## Cotunnelling through one grain

A grain is connected to lead 1 and lead 2 by tunnel junctions of conductance $G_1$ and $G_2$. In a Coulomb valley, adding or removing one electron costs energy, and charge crosses the grain through virtual states. The problems below derive the inelastic and elastic currents to lowest order in $G_1G_2$, and then apply them to a model nanotube dot.

**Conventions.** The elementary charge is $e>0$. The bias raises the Fermi level of lead 1 above that of lead 2 by $eV$, and $I$ is counted positive when electrons flow from lead 1 to lead 2. Single-particle energies are measured from the Fermi level of the conductor concerned. The mean level spacing of the grain for one spin direction is $\delta$; the leads have densities of states $\nu_1,\nu_2$ per spin. Tunnelling conserves spin. The tunnelling Hamiltonian is

$$H_T=\sum t_{1}\,c_d^\dagger c_l+\sum t_{2}\,c_r^\dagger c_d+\text{h.c.},$$

where $l$, $d$ and $r$ label states of lead 1, the grain and lead 2.

### Problem 1: The cost of one charge

The electrostatic energy of a grain with $n$ excess electrons is $E_c(n-n_g)^2$, where $E_c=e^2/2C$, $C$ is the total capacitance and $n_g$ is set by a gate. Let $x=n_g-n$ with $|x|<1/2$. Find the cost $E_+$ of adding an electron, the cost $E_-$ of removing one, and $S=1/E_++1/E_-$.

**Solution.** The differences of the electrostatic energy are

$$E_+=E_c\left[(1-x)^2-x^2\right]=E_c(1-2x),\qquad E_-=E_c\left[(1+x)^2-x^2\right]=E_c(1+2x).$$

Both are positive for $|x|<1/2$, which defines the valley. Their sum is $2E_c$ and their product is $E_c^2(1-4x^2)$, so

$$S=\frac{1}{E_+}+\frac{1}{E_-}=\frac{2}{E_c(1-4x^2)} .$$

At the valley centre, $x=0$, both costs equal $E_c$ and $S=2/E_c$.

### Problem 2: Two orders, one final state

An electron passes from $l$ into an empty grain level $d$, and another passes from a filled grain level $d'\neq d$ to $r$. Find the second-order amplitude when all single-particle energies and $eV$ are small compared with $E_\pm$.

**Solution.** The two tunnelling steps can occur in either order. If the electron enters first, the virtual state has energy $E_+$ above the initial state. If the other electron leaves first, the virtual state has energy $E_-$. Both orders end in the same state, so their amplitudes add before squaring.

The relative sign follows from the operators. The products $c_d^\dagger c_l$ and $c_r^\dagger c_{d'}$ each contain two fermion operators and share no state. They therefore commute, and the two orders have equal sign:

$$A_{\rm in}=\frac{t_1t_2}{-E_+}+\frac{t_1t_2}{-E_-}=-t_1t_2\,S .$$

The final state contains an electron-hole pair in the grain, with the electron in $d$ and the hole in $d'$. This excitation makes the process inelastic.

### Problem 3: Counting the final states

Let $f$ be the Fermi function at temperature $T$. Each junction transfers an electron from a state of energy $\varepsilon$ to one of energy $\varepsilon+\omega$, each measured from its own Fermi level. Show that the number of such transfers is weighted by

$$h(\omega)=\int d\varepsilon\,f(\varepsilon)\,[1-f(\varepsilon+\omega)]=\frac{\omega}{1-e^{-\omega/kT}},$$

and evaluate $J(U)=\int d\omega\,h(\omega)\,h(U-\omega)$, where $U=eV$ is the energy shared by the two junctions.

**Solution.** Write $f'=f(\varepsilon+\omega)$. The Fermi function obeys $f'(1-f)=e^{-\omega/kT}f(1-f')$. Subtracting this from $f(1-f')$ gives

$$f-f'=(1-e^{-\omega/kT})\,f(1-f').$$

Since $\int(f-f')\,d\varepsilon=\omega$, the stated $h(\omega)$ follows.

For $J$, set $kT=1$ for the moment and let $n(\omega)=1/(e^\omega-1)$, so that $h(\omega)=\omega[1+n(\omega)]$. The identity

$$[1+n(a)][1+n(b)]=[1+n(a+b)]\,[1+n(a)+n(b)],$$

together with $n(-y)=-1-n(y)$, gives

$$J(U)=[1+n(U)]\,K(U),\qquad K(U)=\int d\omega\,\omega(U-\omega)\,[n(\omega)-n(\omega-U)] .$$

Take $U>0$ and split $n(\omega)=-\theta(-\omega)+\operatorname{sgn}(\omega)\,n(|\omega|)$. The step functions leave the interval $0<\omega<U$, which contributes

$$\int_0^U\omega(U-\omega)\,d\omega=\frac{U^3}{6}.$$

In the thermal part of $n(\omega)$, the term odd in $\omega$ integrates to zero. The even term contributes

$$2U\int_0^\infty \omega\,n(\omega)\,d\omega=\frac{\pi^2U}{3}.$$

The thermal part of $n(\omega-U)$ gives the same amount after the shift $y=\omega-U$. Hence $K=U(U^2+4\pi^2)/6$. Restoring $kT$,

$$J(U)=\frac{U\left[U^2+(2\pi kT)^2\right]}{6\,(1-e^{-U/kT})} .$$

Transfers in the reverse direction have weight $J(-U)=e^{-U/kT}J(U)$. The net weight is therefore

$$J(U)-J(-U)=\frac{U}{6}\left[U^2+(2\pi kT)^2\right].$$

### Problem 4: The inelastic current

Assume that the grain levels are dense enough for sums over them to become integrals, and that the grain returns to a Fermi distribution between events. Express the inelastic current through $G_1$ and $G_2$. Then find the power of $V$ for a chain of $N$ junctions at $T=0$.

**Solution.** For a single junction $j$, the golden rule with two spin directions gives a net rate $(2\pi/\hbar)\,2\nu_j\langle|t_j|^2\rangle\delta^{-1}\,eV$. Multiplying by $e$ and dividing by $V$ gives

$$G_j=\frac{4\pi e^2}{\hbar}\,\frac{\nu_j\langle|t_j|^2\rangle}{\delta}
\quad\Longrightarrow\quad
\frac{2\nu_j\langle|t_j|^2\rangle}{\delta}=\frac{\hbar G_j}{2\pi e^2}.$$

In inelastic cotunnelling the spins of the entering and leaving electrons are independent. Each junction therefore supplies one factor $2\nu_j\langle|t_j|^2\rangle/\delta$. With the amplitude of Problem 2 and the net weight of Problem 3,

$$I_{\rm in}=e\,\frac{2\pi}{\hbar}\,\frac{\hbar G_1}{2\pi e^2}\,\frac{\hbar G_2}{2\pi e^2}\,S^2\,\frac{eV}{6}\left[(eV)^2+(2\pi kT)^2\right],$$

which simplifies to

$$\boxed{I_{\rm in}=\frac{\hbar G_1G_2}{12\pi e^2}\left(\frac1{E_+}+\frac1{E_-}\right)^2\left[(eV)^2+(2\pi kT)^2\right]V}$$

For $N$ junctions in series, separated by $N-1$ grains, consider the process in which each junction transfers one electron and each grain is left with an electron-hole pair. At $T=0$ the weight is

$$\Phi_N(U)=\int_0^\infty\!\prod_{j=1}^N\omega_j\,d\omega_j\;\delta\Big(U-\sum_j\omega_j\Big)=\frac{U^{2N-1}}{(2N-1)!} .$$

This holds for $N=1$. The step from $N$ to $N+1$ is

$$\int_0^U\omega\,\frac{(U-\omega)^{2N-1}}{(2N-1)!}\,d\omega=\frac{U^{2N+1}}{(2N+1)!}.$$

Let $S_N$ be the sum, over the $N!$ orders of the transfers, of the product of the $N-1$ reciprocal virtual energies. All these energies are assumed positive and large compared with $eV$. The transfer operators commute, so the terms have equal sign and $S_N\neq0$. The current is

$$I_N=\frac{2\pi e}{\hbar}\left(\prod_{j=1}^N\frac{\hbar G_j}{2\pi e^2}\right)S_N^2\,\frac{(eV)^{2N-1}}{(2N-1)!}\;\propto\;V^{2N-1}.$$

For $N=1$, with $S_1=1$, this is Ohm's law; for $N=2$ it is the zero-temperature form of the boxed result.

### Problem 5: The elastic conductance

Now the same grain level serves both transfers, and the grain is left unchanged. Assume that the products $t_{1d}t_{2d}$ have zero mean and are uncorrelated between levels, that $|t_{1d}|^2$ and $|t_{2d}|^2$ are independent, and that $\delta$, $kT$ and $eV$ are small compared with $E_\pm$. Find the mean conductance.

**Solution.** An empty level at $\varepsilon_d>0$ is first filled and then emptied, with virtual energy $E_++\varepsilon_d$. A filled level at $\varepsilon_d<0$ is first emptied and then refilled, with virtual energy $E_-+|\varepsilon_d|$. The operator products are

$$c_r^\dagger c_d\,c_d^\dagger c_l=c_r^\dagger c_l\,(1-n_d),\qquad
c_d^\dagger c_l\,c_r^\dagger c_d=-\,c_r^\dagger c_l\,n_d,$$

with $n_d=c_d^\dagger c_d$. Here the two kinds of path have opposite sign:

$$A_{\rm el}=-\sum_{\varepsilon_d>0}\frac{t_{1d}t_{2d}}{E_++\varepsilon_d}+\sum_{\varepsilon_d<0}\frac{t_{1d}t_{2d}}{E_-+|\varepsilon_d|}.$$

All paths lead to the same final state, so the whole sum must be squared. Under the stated assumptions the cross terms average to zero. The diagonal terms give

$$\langle|A_{\rm el}|^2\rangle=\frac{\langle|t_1|^2\rangle\langle|t_2|^2\rangle}{\delta}\left[\int_0^\infty\!\frac{d\varepsilon}{(E_++\varepsilon)^2}+\int_0^\infty\!\frac{d\varepsilon}{(E_-+\varepsilon)^2}\right]
=\frac{\langle|t_1|^2\rangle\langle|t_2|^2\rangle}{\delta}\,S .$$

The grain now acts as a coupling between the leads. Spin is conserved along the whole path, which gives one factor of 2, and $\int(f_1-f_2)\,d\varepsilon=eV$. Thus

$$G_{\rm el}=2\,\frac{2\pi e^2}{\hbar}\,\nu_1\nu_2\,\langle|A_{\rm el}|^2\rangle .$$

Problem 4 gives $\nu_j\langle|t_j|^2\rangle=\hbar G_j\delta/(4\pi e^2)$, and so

$$\boxed{G_{\rm el}=\frac{\hbar G_1G_2\,\delta}{4\pi e^2}\left(\frac1{E_+}+\frac1{E_-}\right)}$$

The factor $4\pi$ belongs to the convention that $\delta$ is the spacing for one spin direction. To this order $G_{\rm el}$ depends on neither $T$ nor $V$.

### Problem 6: Which process carries more current?

Compare $I_{\rm in}$ with $I_{\rm el}=G_{\rm el}V$. Find the crossover voltage at $T=0$ and the crossover temperature for $V\to0$.

**Solution.** The ratio of the boxed results is

$$\frac{I_{\rm in}}{I_{\rm el}}=\frac{S}{3\delta}\left[(eV)^2+(2\pi kT)^2\right].$$

With $S$ from Problem 1, the two currents are equal when

$$(eV)^2+(2\pi kT)^2=\frac{3\delta E_+E_-}{E_++E_-}=\frac32\,\delta E_c\,(1-4x^2).$$

Below this value the elastic current is larger. The two crossover points are

$$eV_*=\sqrt{\tfrac32\,\delta E_c(1-4x^2)},\qquad kT_*=\frac{eV_*}{2\pi}.$$

Both scale as $(E_c\delta)^{1/2}$, but the temperature scale is smaller by $2\pi$.

This factor matters for the dense-level premise. At $V\to0$ the premise requires $kT\gg\delta$. At the valley centre, $kT_*>\delta$ is equivalent to

$$E_c>\frac{8\pi^2}{3}\,\delta .$$

For the voltage crossover at $T=0$, the corresponding inequality $eV_*>\delta$ requires $E_c>2\delta/3$.

### Problem 7: A carbon nanotube dot in a Coulomb valley

Treat a nanotube dot as a model conductor with two valleys and linear dispersion. The assumed parameters are length $L=$ 3000 nm, band velocity $v=$ 8 × 10⁵ m/s, charging energy $E_c=$ 3 meV, and junction conductances $G_1=$ 0.1 $e^2/h$ and $G_2=$ 0.08 $e^2/h$. The gate is at the valley centre, the bias is symmetric, and $T=0$. Find the elastic conductance, the crossover voltage and the currents at three voltages. Test the dense-level and constant-cost premises.

**Solution.**

*Level spacing.* In each valley the standing waves are $\pi/L$ apart in wave number, hence $\pi\hbar v/L$ apart in energy. Two valleys double the density of levels for each spin:

$$\delta=\frac{\pi\hbar v}{2L}= 0.276\ \text{meV}.$$

The two valley ladders are assumed to interleave, giving equally spaced levels, with the Fermi level midway between the last filled and the first empty level. The amplitudes $t_{1d},t_{2d}$ are assumed to satisfy the statistical conditions of Problem 5, so the elastic results are means over them.

*Crossover.* Here $E_c/\delta=$ 10.9, which is below $8\pi^2/3=$ 26.3. The formal thermal crossover therefore has $kT_*<\delta$ and violates the dense-level premise. The voltage crossover at $T=0$ is the one to use. With $S=2/E_c$,

$$G_{\rm el}=\frac{\hbar G_1G_2\delta}{2\pi e^2E_c}= 7.21 × 10⁻¹⁰\ \text{S},\qquad
V_*=\frac1e\sqrt{\tfrac32\,\delta E_c}= 1.11\ \text{mV}.$$

*Test of the dense-level premise.* On the ladder, the electron and hole left in the dot have energies $(p+\tfrac12)\delta$ and $(q+\tfrac12)\delta$, with $p,q=0,1,2,\dots$ Their sum is $m\delta$ with $m=p+q+1$, and $m$ different pairs $(p,q)$ share this sum. The leads take up the remaining energy $eV-m\delta$, with phase space equal to that energy. Let $u=eV/\delta$ and let $M$ be the integer part of $u$. The ratio of the ladder sum to the integral $(eV)^3/6$ is

$$D=\frac{6}{u^3}\sum_{m=1}^{M}m(u-m)=\frac{6}{u^3}\left[\frac{uM(M+1)}{2}-\frac{M(M+1)(2M+1)}{6}\right].$$

For integer $u$ this is $D=1-1/u^2$. For $eV<\delta$ the sum is empty and the inelastic current vanishes.

The formulas of Problems 4 and 5 give the following currents; multiplying $I_{\rm in}$ by $D$ gives its ladder value.

| $V$ (mV) | $I_{\rm el}$ (A) | $I_{\rm in}$ (A) | $D$ |
|---|---|---|---|
| 0.6 | 4.33 × 10⁻¹³ | 1.26 × 10⁻¹³ | 0.890 |
| 1.2 | 8.66 × 10⁻¹³ | 1.00 × 10⁻¹² | 0.984 |
| 1.8 | 1.30 × 10⁻¹² | 3.39 × 10⁻¹² | 0.994 |

The elastic current is the larger one in the first row, and the inelastic current is the larger one in the other two.

The elastic current is compared with the inelastic current, both from the formulas of Problems 4 and 5, as the bias varies at $T=0$ and the valley centre, with $L=$ 3000 nm, $v=$ 8 × 10⁵ m/s, $E_c=$ 3 meV, $G_1=$ 0.1 $e^2/h$ and $G_2=$ 0.08 $e^2/h$ held fixed. The linear elastic current is the larger one up to $V_*=$ 1.11 mV, where the cubic inelastic current overtakes it.

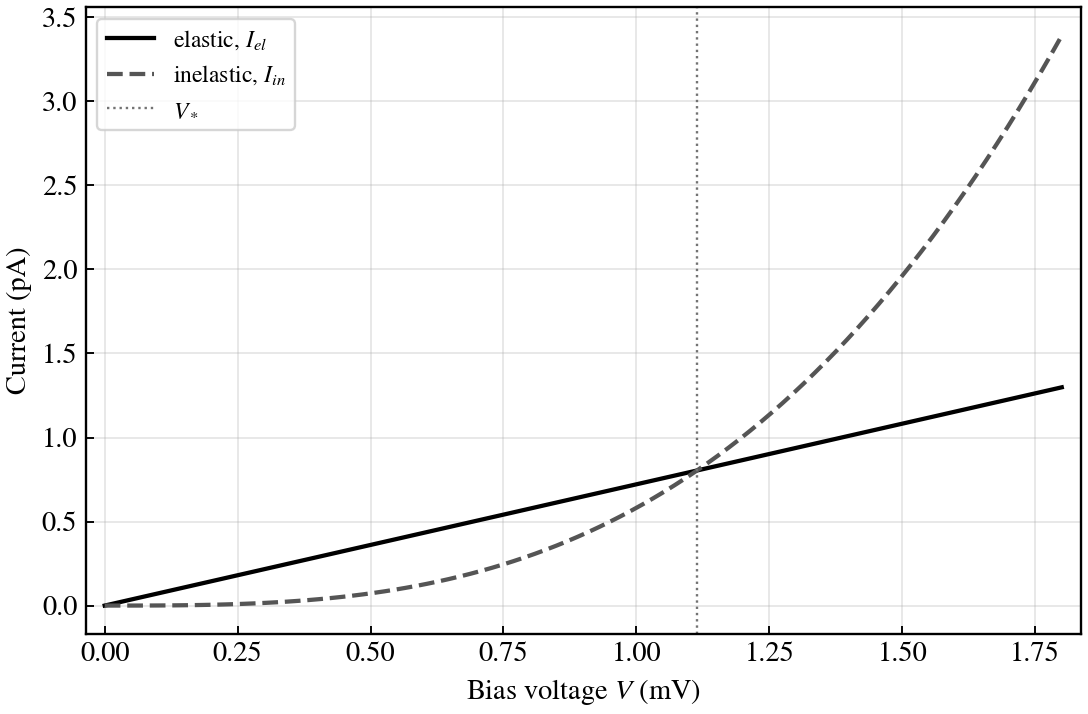

*Test of the constant-cost premise.* With symmetric bias, the lead Fermi levels lie at $\pm eV/2$ relative to that of the dot. Sequential tunnelling from the ground state is blocked because $eV/2<E_c$ in every row. If junction 1 takes up the energy $eV/2+y$, the two virtual energies are $E_c+y$ and $E_c-y$, and

$$\frac1{E_c+y}+\frac1{E_c-y}=\frac{2E_c}{E_c^2-y^2}\approx\frac{2}{E_c}\left(1+\frac{y^2}{E_c^2}\right).$$

The phase-space weight is $(eV)^2/4-y^2$ on $|y|<eV/2$, which gives $\langle y^2\rangle=(eV)^2/20$. Squaring the amplitude multiplies $I_{\rm in}$ by

$$1+\frac{(eV)^2}{10E_c^2}$$

to second order in $eV/E_c$.

For the elastic current, an electron of energy $\varepsilon$ relative to the dot's Fermi level replaces $S$ by $1/(E_c-\varepsilon)+1/(E_c+\varepsilon)$. The average over $|\varepsilon|<eV/2$ multiplies $I_{\rm el}$ by $1+(eV)^2/(12E_c^2)$ to the same order. At the highest voltage in the table, the relative corrections are 0.036 for $I_{\rm in}$ and 0.030 for $I_{\rm el}$.

In this model the valley current at $T=0$ is thus

$$I(V)=G_{\rm el}V\left[1+\left(\frac{V}{V_*}\right)^2\right],$$

with a linear elastic part and a cubic inelastic part, under the premises $\delta\ll eV\ll E_c$ for the cubic term.